## Self-cooling of a one-node precursor source

A vessel of liquid precursor fills the trimethylaluminium position of a spatial reactor and is drawn on continuously. Evaporation removes heat from the liquid, which cools below its heater and lowers its own vapour pressure. The smallest model of this feedback has one liquid temperature, one thermal link and one outlet.

### The model

The heater is held at absolute temperature $T$, and the whole liquid, including its surface, is at $T_s$. The model rests on four premises.

1. The thermal link carries the heat flow $G(T-T_s)$, with constant conductance $G$. No other heat reaches the liquid.
2. Each mole of vapour leaving takes the constant heat $L$ from the liquid. Make-up liquid keeps the inventory constant and enters at $T_s$, so it needs no sensible heat.
3. The vapour above the liquid is saturated, and the outlet passes $n=\kappa\,p(T_s)$ moles per unit time, with $\kappa$ independent of $T_s$. The isothermal delivery rate is $n_0=\kappa\,p(T)$.
4. The logarithm of the vapour pressure is linear in temperature, with the Clausius–Clapeyron slope at $T$:

$$p(T_s)=p(T)\,\exp\!\left[-\frac{L\,(T-T_s)}{RT^2}\right].$$

Both $n$ and $L$ count moles of vapour molecules. The fourth premise defines the model's vapour law, so the solution below involves no further approximation.

### Closed solution

Measure the cooling by the dimensionless number

$$u=\frac{L\,(T-T_s)}{RT^2}.$$

The outlet then gives $n=n_0e^{-u}$. In the steady state the link supplies the heat of vaporisation, $G(T-T_s)=nL$, which gives

$$n=n_G\,u,\qquad n_G=\frac{GRT^2}{L^2}.$$

Equating the two expressions for $n$ yields

$$u\,e^{u}=b,\qquad b=\frac{n_0}{n_G}=\frac{n_0L^2}{GRT^2}.$$

For $u\ge 0$ the left side rises steadily from zero without bound, so each $b>0$ has one solution. It is the principal Lambert function, $u=W(b)$, and therefore

$$\boxed{\,n=n_G\,W(b)=n_0\,\frac{W(b)}{b}\,}$$

The liquid is colder than the heater by $T-T_s=(RT^2/L)\,W(b)$.

### A case without the Lambert function

Ask for the conductance at which self-cooling halves the delivery. From $n=n_0e^{-u}=n_0/2$ follows $u=\ln 2$, and the heat balance then gives

$$b=2\ln 2,\qquad G_{1/2}=\frac{n_0L^2}{2\ln 2\;RT^2},\qquad T-T_s=\frac{RT^2}{L}\ln 2 .$$

The general formula agrees: $W(2\ln 2)=\ln 2$, because $\ln 2\;e^{\ln 2}=2\ln 2$, and so $W(b)/b=1/2$.

For numbers, take a model liquid with assumed heat of vaporisation $L=$ 40 kJ/mol, a heater at 330 K and an assumed isothermal rate $n_0=$ 1 mmol/s. These parameters describe the model, not measured trimethylaluminium. The half-rate conductance is $G_{1/2}=$ 1.27 W/K, and the liquid sits 15.7 K below the heater.

### Opening the outlet

Now fix the conductance at an assumed $G=$ 2 W/K, which gives $n_G=$ 1.13 mmol/s. Widening the outlet multiplies $\kappa$, and hence $n_0$ and $b$, by the same factor. The last column uses the full Clausius–Clapeyron exponent treated below.

| Outlet factor | $b$ | $T-T_s$ (K) | $n$ (mmol/s) | $n$, full exponent (mmol/s) |
|---|---|---|---|---|
| 1 | 0.884 | 11.8 | 0.592 | 0.585 |
| 2 | 1.77 | 18.0 | 0.902 | 0.880 |
| 4 | 3.53 | 25.7 | 1.29 | 1.23 |
| 8 | 7.07 | 34.6 | 1.73 | 1.63 |

An eightfold outlet multiplies the delivery by 2.92. The reason follows from differentiating $\ln u+u=\ln b$:

$$\frac{\partial\ln n}{\partial\ln n_0}=\frac{1}{1+W(b)},\qquad
\frac{\partial\ln n}{\partial\ln G}=\frac{W(b)}{1+W(b)} .$$

The first derivative is taken at fixed $G$, the second at fixed $n_0$, and both at fixed $L$ and $T$. They are equal at $W=1$, that is, at $b=e$. Above this value a small fractional increase in conductance raises delivery more than the same fractional increase in outlet. In the table the crossover lies between outlet factors 2 and 4.

The limit set by self-cooling is a logarithmic one. For $b>e$ we have $W(b)>1$, and $W=\ln b-\ln W$ gives

$$n<n_G\ln\frac{n_0}{n_G}.$$

As $b\to\infty$, $W(b)/\ln b\to 1$. Delivery therefore has no finite ceiling in this model, but it grows as the logarithm of the outlet setting. In the opposite limit, $b\to0$, the ratio $W(b)/b=e^{-W(b)}$ tends to 1 and the isothermal rate returns.

The self-cooled delivery follows the isothermal line at small $b$ and falls ever further below it as the outlet opens. Both rates are plotted in units of $n_G$ against $b$, with $G$, $L$ and $T$ held fixed. The vertical line marks $b=e$, beyond which delivery responds more strongly to a small fractional change in conductance than to the same change in outlet.

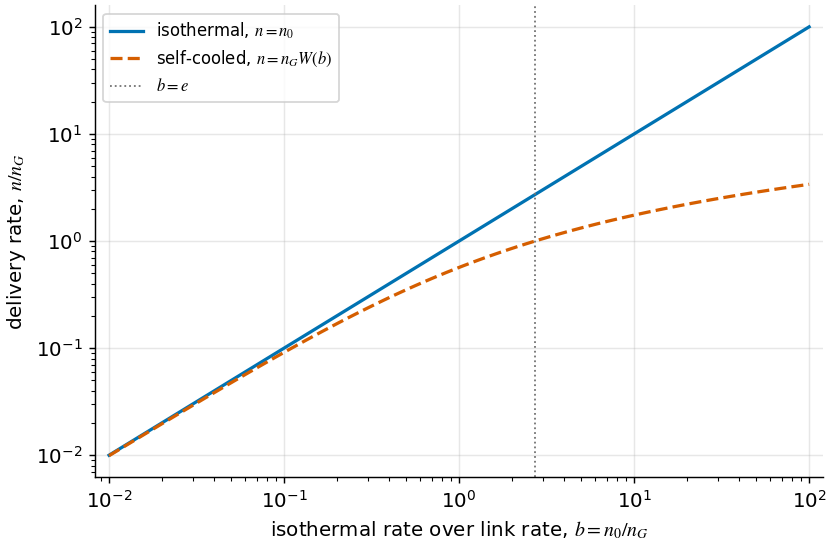

### Approach to the steady rate

Let the liquid and the parts at its temperature have constant heat capacity $C$. The energy balance $C\,dT_s/dt=G(T-T_s)-nL$ becomes

$$\frac{du}{dt}=\frac{G}{C}\left(b\,e^{-u}-u\right).$$

If the outlet opens with the liquid at $T$, then $u$ starts at zero and rises monotonically to $W(b)$, while delivery falls from $n_0$ to the steady rate. Near the steady state, $b\,e^{-u}=u=W(b)$, so a small deviation decays with the time constant

$$\tau=\frac{C}{G\,[1+W(b)]}.$$

With an assumed $C=$ 1000 J/K and outlet factor 1, $\tau=$ 328 s, shorter than the value $C/G=$ 500 s for the link alone.

### Comparison with the full exponent

Replace the fourth premise by the integrated Clausius–Clapeyron law for an ideal vapour, with constant $L$ and the liquid's molar volume neglected:

$$p(T_s)=p(T)\exp\!\left[-\frac{L}{R}\left(\frac1{T_s}-\frac1T\right)\right].$$

With $\varepsilon=RT/L$, we have $T_s=T(1-\varepsilon u)$, and the steady state obeys

$$u=b\,\exp\!\left(-\frac{u}{1-\varepsilon u}\right),\qquad 0<\varepsilon u<1 .$$

The heat balance still reads $n=n_Gu$. Since $u/(1-\varepsilon u)>u$, the solution satisfies $u\,e^{u}<b$ and lies below $W(b)$. The linearised exponent thus overestimates the delivery. To find the first correction, expand the exponent to order $\varepsilon$, which gives $\ln u+u+\varepsilon u^2=\ln b$. Setting $u=W+\delta$ and keeping first order in $\varepsilon$ gives $\delta\,(1+1/W)=-\varepsilon W^2$, so that

$$\frac{n_{\text{full}}-n}{n}\simeq-\frac{\varepsilon\,W(b)^2}{1+W(b)} .$$

Here $\varepsilon=$ 0.0686. The table compares as follows.

| Outlet factor | Reduction from full solution (%) | First-order estimate (%) |
|---|---|---|
| 1 | 1.24 | 1.23 |
| 8 | 6.13 | 6.35 |

The Lambert formula is thus the exact solution of the one-node source with a log-linear vapour law. For the full Clausius–Clapeyron law it is the leading term at small $\varepsilon$ and fixed $b$.